\section*{Precision gained by splitting lots}

\subsection*{Premises}

\textbf{Student:} I want to compare the threshold voltage of GaN-on-Si transistors under two passivation films, A and B, and I have $L$ lots of $2m$ wafers each. If I give half of the lots film A and the other half film B, each film gets $Lm$ wafers. If I split every lot evenly, each film again gets $Lm$ wafers. The counts are equal, so why should the precision differ?

\textbf{Lecturer:} Because the variance of a mean depends on the covariances of its terms as well as on their number. Let us fix a model and compute both cases. Each wafer yields one number $y_{ij}$, its threshold voltage averaged over a fixed set of sites, where $i=1,\dots,L$ labels the lot and $j=1,\dots,2m$ the wafer. Write $z_{ij}=+1$ for film B and $z_{ij}=-1$ for film A. The first premise is that the contributions add:
\begin{equation}
y_{ij}=\mu+\frac{\delta}{2}\,z_{ij}+a_i+e_{ij}.
\label{eq:model}
\end{equation}
The constant $\mu$ is the mean of the two films, and the constant $\delta$ is the difference we want, B minus A. The lot effect $a_i$ is shared by all wafers of lot $i$, whichever film they receive. The term $e_{ij}$ is the wafer's own deviation, including its measurement error.

The second premise is that all the $a_i$ and $e_{ij}$ are mutually independent, with mean zero and with variances that do not depend on the film:
\begin{equation}
\operatorname{Var}(a_i)=\sigma_L^2,\qquad
\operatorname{Var}(e_{ij})=\sigma_w^2>0.
\label{eq:components}
\end{equation}
The third premise is that the lots or wafers receiving each film are chosen by a random draw independent of the $a_i$ and $e_{ij}$. I take $L$ even, so that both of your plans are possible.

\textbf{Student:} Everything there is independent. Where are your covariances?

\textbf{Lecturer:} The terms are independent, but two wafers of one lot contain the same $a_i$. For a fixed assignment their covariance is $\sigma_L^2$, and each has variance $\sigma_L^2+\sigma_w^2$. Their correlation is therefore
\begin{equation}
\rho=\frac{\sigma_L^2}{\sigma_L^2+\sigma_w^2}.
\label{eq:rho}
\end{equation}
Wafers from different lots share no random term and have covariance zero.

\subsection*{One calculation for both plans}

\textbf{Student:} Then treat both plans in one calculation, so that I can see the step at which they part.

\textbf{Lecturer:} Take any assignment with $Lm$ wafers per film. Let lot $i$ have $m+d_i$ wafers with film B and $m-d_i$ with film A, so that $d_i$ measures its imbalance and $|d_i|\le m$. Then
\begin{equation}
\sum_j z_{ij}=2d_i,\qquad \sum_i d_i=0,\qquad \sum_{i,j}z_{ij}^2=2Lm.
\label{eq:sums}
\end{equation}
The second relation expresses the equal totals, and the third counts the wafers. Estimate $\delta$ by the difference of the two film means,
\begin{equation}
D=\bar y_B-\bar y_A=\frac{1}{Lm}\sum_{i,j}z_{ij}\,y_{ij}.
\label{eq:D}
\end{equation}
Insert \eqref{eq:model} and use \eqref{eq:sums} term by term. The coefficient of $\mu$ is $2\sum_i d_i/(Lm)=0$. The coefficient of $\delta$ is $\tfrac12\cdot 2Lm/(Lm)=1$. The coefficient of $a_i$ is $2d_i/(Lm)$. Hence
\begin{equation}
D=\delta+\frac{2}{Lm}\sum_i d_i\,a_i+\frac{1}{Lm}\sum_{i,j}z_{ij}\,e_{ij}.
\label{eq:expand}
\end{equation}
By the third premise, fixing the assignment leaves the distribution of the $a_i$ and $e_{ij}$ unchanged. Both sums then have mean zero, so $D$ is unbiased under either plan. The variance of a sum of independent terms is the sum of their variances, each multiplied by its squared coefficient, which gives
\begin{equation}
\begin{aligned}
\operatorname{Var}(D)&=\frac{4\sigma_L^2}{L^2m^2}\sum_i d_i^2+\frac{2Lm\,\sigma_w^2}{L^2m^2}\\
&=\frac{4\sigma_L^2}{L^2m^2}\sum_i d_i^2+\frac{2\sigma_w^2}{Lm}.
\end{aligned}
\label{eq:general}
\end{equation}

\textbf{Student:} So my counting argument accounts for the second term, and the plans part in the first.

\textbf{Lecturer:} Yes. An even split of every lot has $d_i=0$, so
\begin{equation}
V_{\mathrm{split}}=\frac{2\sigma_w^2}{Lm}.
\label{eq:split}
\end{equation}
Assigning $L/2$ whole lots to each film has $d_i=\pm m$, so that $\sum_i d_i^2=Lm^2$ and
\begin{equation}
V_{\mathrm{whole}}=\frac{4\sigma_L^2}{L}+\frac{2\sigma_w^2}{Lm}.
\label{eq:whole}
\end{equation}
Since $0\le\sum_i d_i^2\le Lm^2$, these are the smallest and the largest variance of $D$ among all assignments with equal totals.

\textbf{Student:} You held the assignment fixed, although it was drawn at random. Does the draw add variance?

\textbf{Lecturer:} By the law of total variance, the variance over all draws is the mean of the conditional variance plus the variance of the conditional mean. The conditional mean is $\delta$ for every draw, so the second part is zero. The conditional variance is the same for every draw within a plan, because $\sum_i d_i^2$ is the same. Equations \eqref{eq:split} and \eqref{eq:whole} therefore stand.

\textbf{Student:} I distrust the factor 4. A difference of two independent means should bring a factor 2.

\textbf{Lecturer:} It does, and another factor 2 comes from halving the number of lots. With whole lots, each film mean averages $L/2$ lot effects and $Lm$ wafer deviations:
\begin{equation}
\operatorname{Var}(\bar y_A)=\operatorname{Var}(\bar y_B)=\frac{\sigma_L^2}{L/2}+\frac{\sigma_w^2}{Lm}.
\label{eq:arm}
\end{equation}
The two means share no lot, so they are independent. Doubling \eqref{eq:arm} reproduces \eqref{eq:whole}.

\textbf{Student:} But the lots vary just as much when I split them. How can $\sigma_L$ vanish from \eqref{eq:split}?

\textbf{Lecturer:} It remains in each film mean. Under splitting, both means contain the same average of all $L$ lot effects. Each has variance $\sigma_L^2/L+\sigma_w^2/(Lm)$, and their covariance is $\sigma_L^2/L$. Thus
\begin{equation}
\operatorname{Var}(D)=2\left(\frac{\sigma_L^2}{L}+\frac{\sigma_w^2}{Lm}\right)-\frac{2\sigma_L^2}{L}=\frac{2\sigma_w^2}{Lm}.
\label{eq:cancel}
\end{equation}
The level of the threshold voltage is still uncertain through the lot effects, while the difference is free of them. With $d_i=0$ they drop out of \eqref{eq:expand} before any expectation is taken. So \eqref{eq:split} also holds if the $a_i$ are correlated or drift from lot to lot, provided they are additive and the premises on the $e_{ij}$ are kept.

\subsection*{Can a better estimator rescue whole lots?}

\textbf{Student:} You have compared two plans using one estimator. Perhaps a cleverer weighting of the wafers would close the gap.

\textbf{Lecturer:} Take any linear estimator $T=\sum_{i,j}c_{ij}y_{ij}$, with weights that may depend on the assignment but not on the readings. Hold the assignment fixed, and call $T$ unbiased if its mean for that assignment is $\delta$, whatever the values of $\mu$ and $\delta$. By \eqref{eq:model}, $T$ is unbiased in this sense when the weights satisfy
\begin{equation}
\sum_{i,j}c_{ij}=0,\qquad \sum_{i,j}c_{ij}z_{ij}=2,
\label{eq:unbiased}
\end{equation}
and both conditions are necessary. Write $C_i=\sum_j c_{ij}$ for the total weight of lot $i$. Independence gives
\begin{equation}
\operatorname{Var}(T)=\sigma_L^2\sum_i C_i^2+\sigma_w^2\sum_{i,j}c_{ij}^2.
\label{eq:varT}
\end{equation}
Apply the Cauchy--Schwarz inequality to the second condition in \eqref{eq:unbiased}:
\begin{equation}
4=\Bigl(\sum_{i,j}c_{ij}z_{ij}\Bigr)^2\le 2Lm\sum_{i,j}c_{ij}^2.
\label{eq:cs1}
\end{equation}
The wafer term in \eqref{eq:varT} is therefore at least $2\sigma_w^2/(Lm)$, and the lot term is nonnegative. No assignment of these wafers, combined with any linear unbiased estimator, has a variance below $V_{\mathrm{split}}$.

For whole lots, $z_{ij}$ has a single value $z_i$ throughout lot $i$. The same condition then reads $\sum_i C_iz_i=2$, and a second use of the inequality gives
\begin{equation}
4=\Bigl(\sum_i C_iz_i\Bigr)^2\le L\sum_i C_i^2.
\label{eq:cs2}
\end{equation}
The lot term is now at least $4\sigma_L^2/L$, so $\operatorname{Var}(T)\ge V_{\mathrm{whole}}$. The plain difference $D$ attains the bound in each plan, and no linear unbiased reweighting narrows the gap.

\subsection*{The size of the gain}

\textbf{Student:} Then how large is the gap? If the lot variance is smaller than the wafer variance, I would expect to lose little.

\textbf{Lecturer:} Define the precision gain as the ratio of the two variances. Dividing \eqref{eq:whole} by \eqref{eq:split}, and using $\sigma_L^2/\sigma_w^2=\rho/(1-\rho)$ from \eqref{eq:rho}, gives
\begin{equation}
G=\frac{V_{\mathrm{whole}}}{V_{\mathrm{split}}}
=1+2m\,\frac{\sigma_L^2}{\sigma_w^2}
=\frac{1+(2m-1)\rho}{1-\rho}.
\label{eq:gain}
\end{equation}
The standard errors differ by the factor $\sqrt G$, and $G$ does not depend on $L$. Your expectation overlooks the factor $2m$. The lot variance competes with $\sigma_w^2/(2m)$, the wafer contribution to the variance of a lot mean. The gain reaches 2 at $\sigma_L^2=\sigma_w^2/(2m)$, that is, at $\rho=1/(2m+1)$. For $\sigma_L=0$ the two plans are equally precise.

\textbf{Student:} Then I will keep whole lots and make up the loss with more wafers.

\textbf{Lecturer:} Enlarging the lots at fixed $L$ leaves a floor:
\begin{equation}
\lim_{m\to\infty}V_{\mathrm{whole}}=\frac{4\sigma_L^2}{L},\qquad
\lim_{m\to\infty}V_{\mathrm{split}}=0.
\label{eq:floor}
\end{equation}
To get below the floor you need more lots. Both variances are proportional to $1/L$, so matching $L$ split lots takes $GL$ whole lots of the same size, rounded up to an even number.

\textbf{Student:} Suppose that splitting costs more, because each lot has to be separated and recombined.

\textbf{Lecturer:} Let a split lot cost $\kappa$ times as much as a whole lot. A budget that buys $L$ whole lots buys $L/\kappa$ split lots, which I take to be a whole number. Their variance is $\kappa V_{\mathrm{split}}$. At equal cost, splitting is therefore more precise when $G>\kappa$.

\subsection*{If the lot effect is not additive}

\textbf{Student:} The cancellation rests on both films feeling the same lot effect. What if the film difference itself changes from lot to lot?

\textbf{Lecturer:} Then we need a further term. Add to \eqref{eq:model} an offset $b_{iA}$ for the wafers of lot $i$ that receive film A, and an offset $b_{iB}$ for those that receive film B. Assume that these offsets have mean zero and a common variance $\sigma_I^2$, and that they are independent of one another, of the other random terms and of the assignment. The film difference in lot $i$ is now $\delta+b_{iB}-b_{iA}$, and $\delta$ is its mean over the population of lots.

Under splitting, each offset is carried by $m$ wafers and enters \eqref{eq:D} with coefficient $\pm m/(Lm)=\pm1/L$. There are $2L$ such offsets, so they add $2\sigma_I^2/L$ to the variance. With whole lots, each lot carries one offset on $2m$ wafers, with coefficient $\pm2/L$. There are $L$ of those, so they add $4\sigma_I^2/L$. Marking the extended model with a prime, we have
\begin{equation}
\begin{aligned}
V'_{\mathrm{split}}&=\frac{2\sigma_I^2}{L}+\frac{2\sigma_w^2}{Lm},\\
V'_{\mathrm{whole}}&=\frac{4(\sigma_L^2+\sigma_I^2)}{L}+\frac{2\sigma_w^2}{Lm}.
\end{aligned}
\label{eq:interaction}
\end{equation}

\textbf{Student:} So the split plan acquires a floor as well. Can the ranking reverse?

\textbf{Lecturer:} Not under these premises, because the difference of the two variances is $(4\sigma_L^2+2\sigma_I^2)/L$, which is nonnegative. The gain becomes
\begin{equation}
G'=\frac{\sigma_w^2+2m(\sigma_L^2+\sigma_I^2)}{\sigma_w^2+m\sigma_I^2}.
\label{eq:gainI}
\end{equation}
It reduces to \eqref{eq:gain} at $\sigma_I=0$. For $\sigma_I>0$ it tends to the finite limit $2(1+\sigma_L^2/\sigma_I^2)$ as $m$ grows. The unbounded growth with lot size in \eqref{eq:gain} thus depends on additivity.

\subsection*{Error bars from the data}

\textbf{Student:} I do not know any of these variances beforehand. With whole lots, why not pool the wafer scatter within each film into a sample variance $S_p^2$ and quote $2S_p^2/(Lm)$ as the variance of $D$? That scatter includes the lot effects.

\textbf{Lecturer:} Compute its expectation in the additive model. For $n$ readings with a common mean and a common variance $\sigma^2$, the sum of squares about the sample mean $\bar y$ has expectation $n\sigma^2-n\operatorname{Var}(\bar y)$. This follows by writing it as the sum of squares about the true mean minus $n$ times the squared error of $\bar y$. For one film, put $n=Lm$ and use \eqref{eq:arm}:
\begin{equation}
Lm(\sigma_L^2+\sigma_w^2)-2m\sigma_L^2-\sigma_w^2
=(Lm-1)\sigma_w^2+m(L-2)\sigma_L^2.
\label{eq:ss}
\end{equation}
Both films give this value, and $S_p^2$ is the total of their sums of squares divided by $2(Lm-1)$. Your proposed variance therefore has expectation
\begin{equation}
\begin{aligned}
V_{\mathrm{pool}}&=\frac{2\sigma_w^2}{Lm}+\frac{2(L-2)\sigma_L^2}{L(Lm-1)}\\
&=V_{\mathrm{whole}}-\frac{2(2m-1)\sigma_L^2}{Lm-1}.
\end{aligned}
\label{eq:pool}
\end{equation}
For $\sigma_L>0$ it is too small on average. It divides the lot variance by the number of wafers per film, although each film has sampled just $L/2$ lot effects.

\textbf{Student:} Then what should I quote?

\textbf{Lecturer:} Reduce each lot to one number. For split lots, take the difference $D_i$ between the B mean and the A mean within lot $i$. The $D_i$ are independent, their average is $D$, and each has mean $\delta$ and variance $2\sigma_I^2+2\sigma_w^2/m=LV'_{\mathrm{split}}$. Their sample variance divided by $L$ is thus an unbiased estimate of the variance of $D$:
\begin{equation}
\hat V_{\mathrm{split}}=\frac{1}{L(L-1)}\sum_i(D_i-D)^2.
\label{eq:estsplit}
\end{equation}
For whole lots, with $L\ge4$, take the lot means $\bar y_i$. They form two independent samples of size $L/2$, each value having variance $\sigma_L^2+\sigma_I^2+\sigma_w^2/(2m)=LV'_{\mathrm{whole}}/4$. Pooling the two sample variances gives the unbiased estimate
\begin{equation}
\hat V_{\mathrm{whole}}=\frac{4}{L(L-2)}\sum_i\bigl(\bar y_i-\bar y_{f(i)}\bigr)^2,
\label{eq:estwhole}
\end{equation}
where $f(i)$ is the film given to lot $i$. Both estimates hold for any $\sigma_I$, including zero.

\textbf{Student:} Does splitting lose in degrees of freedom what it gains in variance?

\textbf{Lecturer:} For confidence intervals, add the premise that all the random terms are normal. Student's theorem for independent normal samples of equal variance then says that $(D-\delta)/\sqrt{\hat V}$ follows a $t$ distribution with $\nu$ degrees of freedom. Here $\nu=L-1$ for \eqref{eq:estsplit} and $\nu=L-2$ for \eqref{eq:estwhole}, so the split plan has one more. At confidence level $P$ the interval is $D\pm t_\nu\sqrt{\hat V}$, where $t_\nu$ is defined by
\begin{equation}
\int_{-t_\nu}^{t_\nu}
\frac{\Gamma\bigl((\nu+1)/2\bigr)}{\sqrt{\pi\nu}\,\Gamma(\nu/2)}
\left(1+\frac{x^2}{\nu}\right)^{-(\nu+1)/2}dx=P.
\label{eq:t}
\end{equation}
Since $\hat V$ is unbiased for the true variance $V$ of the plan, the root-mean-square half-width of the interval is
\begin{equation}
H=t_\nu\sqrt V.
\label{eq:H}
\end{equation}

\subsection*{Numerical illustration}

\textbf{Student:} Put numbers on it. I have $L=8$ lots of 12 GaN-on-Si wafers, so $m=6$. I want a half-width $H$ below 20 mV for the threshold-voltage difference, at confidence level 0.95.

\textbf{Lecturer:} Take a model process with normal, additive terms and assumed standard deviations $\sigma_L=40$ mV and $\sigma_w=20$ mV. All the results that follow belong to this model. The correlation \eqref{eq:rho} within a lot is 0.80, and each film gets 48 wafers under either plan.

The wafer term $2\sigma_w^2/(Lm)$ is 16.7 mV$^2$, and the lot term $4\sigma_L^2/L$ is 800 mV$^2$. Equations \eqref{eq:split} and \eqref{eq:whole} give the standard errors
\begin{equation}
\sqrt{V_{\mathrm{split}}}=4.08\ \mathrm{mV},\qquad
\sqrt{V_{\mathrm{whole}}}=28.6\ \mathrm{mV}.
\label{eq:numbers}
\end{equation}
The gain \eqref{eq:gain} is $G=49$, so you would need 392 whole lots to match the variance of your 8 split lots. A single split lot has a standard error of 11.5 mV, already smaller than that of the entire whole-lot experiment.

Equation \eqref{eq:t} gives $t_\nu=2.36$ for the 7 degrees of freedom of the split plan and $t_\nu=2.45$ for the 6 of the whole-lot plan. The half-widths \eqref{eq:H} are 9.65 mV and 69.9 mV, respectively. Splitting meets your target, and assigning whole lots misses it.

\textbf{Student:} What would my pooled wafer scatter have claimed for the whole lots?

\textbf{Lecturer:} By \eqref{eq:pool}, a root-mean-square error bar of 8.23 mV. The true standard error is 3.47 times as large.

\textbf{Student:} And does the verdict survive if the film difference varies between lots?

\textbf{Lecturer:} Add an assumed $\sigma_I=10$ mV to the model. By \eqref{eq:interaction}, the standard errors rise to 6.45 mV for split lots and 29.4 mV for whole lots, and the gain \eqref{eq:gainI} falls to 20.8. The half-width is then 72.0 mV with whole lots and 15.3 mV with split lots, so the split plan still meets the target of 20 mV.

Whole lots stay far above your target however large you make them, as the plot of $H$ against $m$ shows for $L=8$, $\sigma_L=40$ mV, $\sigma_w=20$ mV and confidence level 0.95. In the additive model their half-width levels off at 69.2 mV, while that of split lots keeps falling as $1/\sqrt m$. With $\sigma_I=10$ mV the split plan has a floor too, but at 11.8 mV it lies below the target.

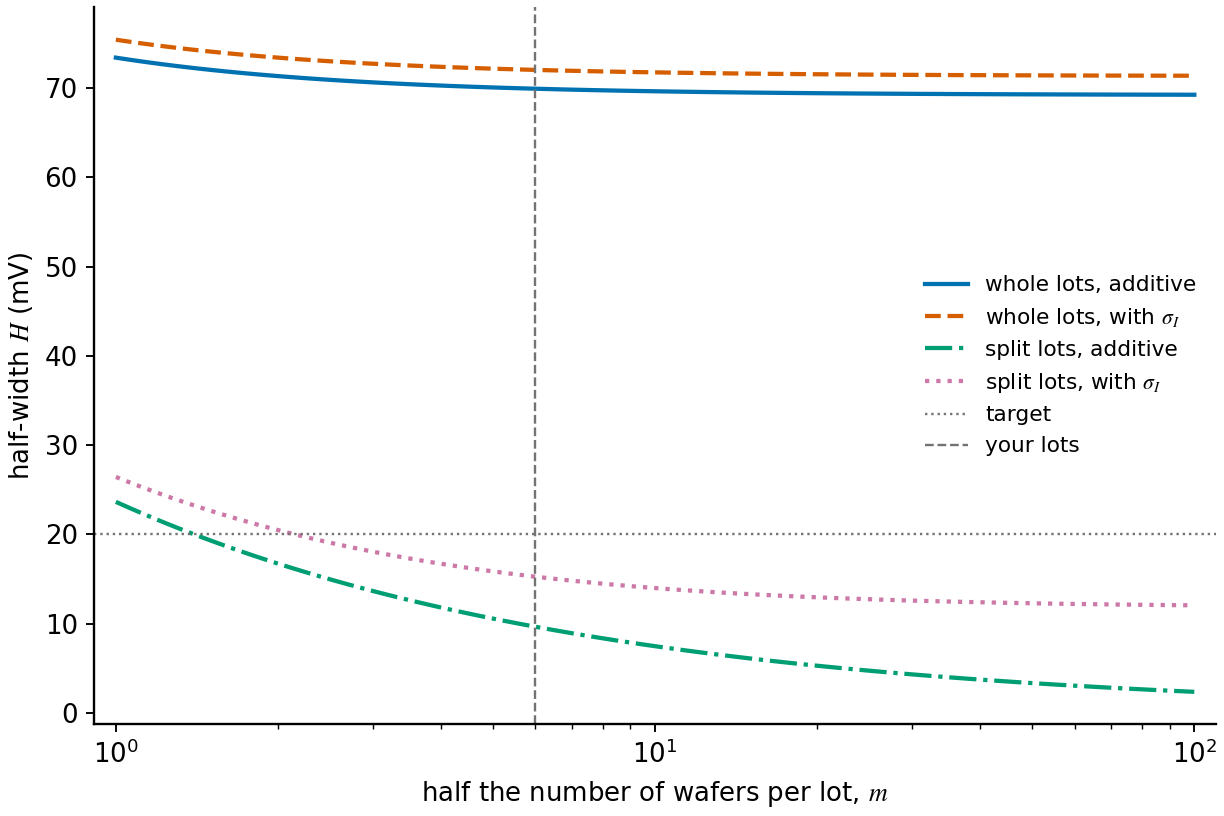

